CLAMPED BASE IN THE SHEAR-LAG LAW FOR NEGATIVE-TONE LINES

A resist line that shrinks while its base is held fast retreats at its edges by an amount set by its free shrinkage, its height, its width and Poisson's ratio. If the base sits on a deformable underlayer, the foot of the line can move too, and the retreat grows. This page derives the first correction and evaluates it for an ArF negative-tone line 200 nm wide and 80 nm high.

1. Premises and conventions

x runs across the line from its centre, y along it, and z upward from its base. The line has width w and height h. Its material is linear elastic and isotropic, with shear modulus G and Poisson's ratio ν. A free piece would shrink by the same linear strain e₀ > 0 in every direction.

Further premises:
- Nothing moves along y, and the vertical stress is zero.
- The shear strain is ∂u/∂z, where u(x,z) is the displacement along x.
- The shear stress falls linearly from τ(x) at the base to zero at the top. This makes u parabolic in z.
- At each side face the height-averaged stress along x is zero.

U(x) is the average of u over the height. The edge retreat δ = −U(w/2) is counted positive inward, for one edge. The line width therefore falls by 2δ.

2. The law with a clamped base

Hooke's law with zero total strain along y and zero vertical stress gives the height-averaged stress

   σ = [2G/(1−ν)] · [U′ + (1+ν)e₀].   (1)

The balance of forces on a slice of the line is

   h σ′ = τ.   (2)

The linear shear stress integrates to

   u(x,z) = u_b(x) + (τh/G) · [z/h − z²/(2h²)],   (3)

where u_b is the displacement of the base. The square bracket averages to 1/3 over the height, so

   U = u_b + τh/(3G).   (4)

This is where the assumption enters. A clamped base means u_b = 0, hence τ = 3GU/h. Equations (1) and (2) then become

   U″ = U/L²,   L = h √[2/(3(1−ν))].   (5)

U is odd in x, and σ = 0 at the edge requires U′(w/2) = −(1+ν)e₀. The solution gives

   δ₀ = (1+ν) e₀ L tanh(w/(2L)).   (6)

3. Letting the base move

Put an underlayer of thickness t and shear modulus Gᵤ between the line and a rigid wafer. It is bonded to both and does not shrink. Its displacement rises linearly from zero at the wafer to u_b at the line. It passes the shear stress straight down, and its own in-plane stress and vertical deformation are left out of the model.

The shear strain in the underlayer is u_b/t, so

   u_b = τt/Gᵤ.   (7)

Inserting this in (4) gives

   U = [τh/(3G)] · (1+s),   s = 3Gt/(Gᵤh).   (8)

The number s compares the shear compliance of the underlayer, t/Gᵤ, with that of the line, h/(3G). Equation (8) weakens the restoring stress by the factor 1/(1+s). Equations (1) and (2) are unchanged, so the differential equation keeps its form with a longer decay length:

   Lₛ = L √(1+s).   (9)

The edge condition is also unchanged. The retreat becomes

   δ(s) = (1+ν) e₀ Lₛ tanh(w/(2Lₛ)).   (10)

Setting t = 0 gives s = 0 and returns (6).

4. The first correction

Write q = w/(2L). The longer decay length acts twice in (10): it raises the prefactor and lowers the argument of tanh. Differentiating with respect to s at s = 0 gives

   δ(s) = δ₀ · [1 + (s/2)·B + O(s²)],   B = 1 − 2q/sinh(2q).   (11)

Since sinh(2q) > 2q for q > 0, B lies between 0 and 1. The first correction is therefore positive: a base that can move lets the edge retreat further.

Two limits show how the width matters.

Wide line, q → ∞: B → 1 and tanh q → 1. The added retreat tends to

   Δδ = (1+ν) e₀ (Gt/Gᵤ) √[3/(2(1−ν))].   (12)

The height has cancelled, because L grows in proportion to h while s falls as 1/h.

Narrow line, q → 0: B → 2q²/3, so the relative correction tends to s q²/3 and vanishes with the width. In this limit (6) already gives δ₀ → (1+ν)e₀w/2, which is the retreat without any shear stress at the base. A softer support has nothing left to release.

5. Size for the ArF line

The following parameters are assumed and define a model line: ν = 0.35, e₀ = 0.05, t = 20 nm and Gᵤ/G = 4. The results belong to this model.

With the clamped base:
- decay length L = 81.0 nm
- half-width in units of L, q = 1.23
- retreat per edge δ₀ = 4.61 nm

With the underlayer:
- compliance ratio s = 0.188
- width factor B = 0.579
- relative first correction sB/2 = 5.43 %
- added retreat per edge, first order: 0.250 nm
- added loss of line width, first order: 0.501 nm

The full expression (10) gives a retreat of 4.84 nm per edge, which is 0.224 nm more than the clamped value. The first-order term overstates this increase by 12 % of the increase.

How does the added retreat depend on the width of the line? The plot shows it per edge against w, to first order and from the full expression, with h = 80 nm, t = 20 nm, ν = 0.35, e₀ = 0.05 and Gᵤ/G = 4 held fixed. Both curves nearly vanish for narrow lines and level off for wide ones, where the first-order curve approaches the limit (12) and the full expression stays somewhat lower; the model line lies on the rise between.

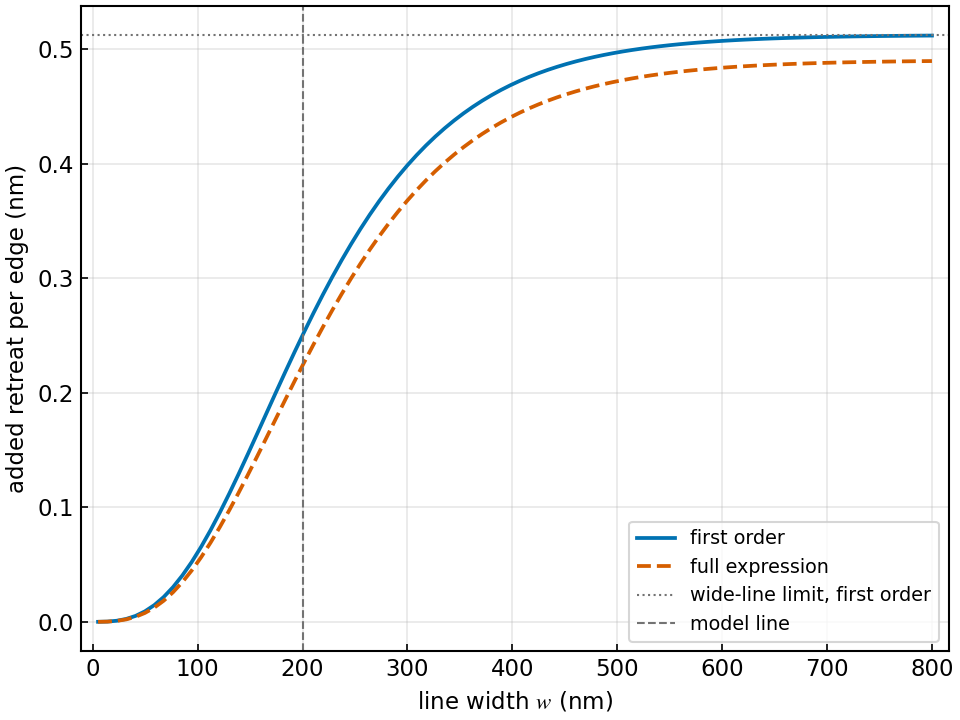

The assumed shrinkage e₀ multiplies both δ₀ and the added retreat. It cancels from the relative correction, which depends on ν, w/h and s.

Changing the assumed underlayer thickness, with everything else fixed, gives these added retreats per edge:

   t = 10 nm:  first order 0.125 nm,  full expression 0.118 nm
   t = 20 nm:  first order 0.250 nm,  full expression 0.224 nm
   t = 40 nm:  first order 0.501 nm,  full expression 0.405 nm

The first-order column is proportional to t. The full expression grows more slowly over these three thicknesses.

6. What moves at the foot

Equations (7) and (8) also give the share of the average displacement that occurs at the base:

   u_b/U = s/(1+s).   (13)

For the clamped line this share is zero. For the model line with the 20 nm underlayer it is 15.8 %, so the foot of each edge moves inward by 0.764 nm. The height-averaged retreat increases by less than this: once the base gives way, τ at the edge falls, and the line shears less above its foot.

7. Checking whether the clamp may be kept

Choose the largest relative correction f that you will accept. Setting sB/2 = f in (11) gives the corresponding underlayer thickness to first order:

   t_f = (2f/(3B)) · (Gᵤ/G) · h.   (14)

For the model line and a chosen f = 0.02, t_f = 7.37 nm. The assumed 20 nm underlayer is thicker, so at this tolerance the calculation should use (10) instead of (6).

To apply the check to another line:
1. Compute L from (5), then q = w/(2L) and B.
2. Compute t_f from (14) with the modulus ratio of the two layers.
3. If t exceeds t_f, replace L by Lₛ from (9) in the retreat law.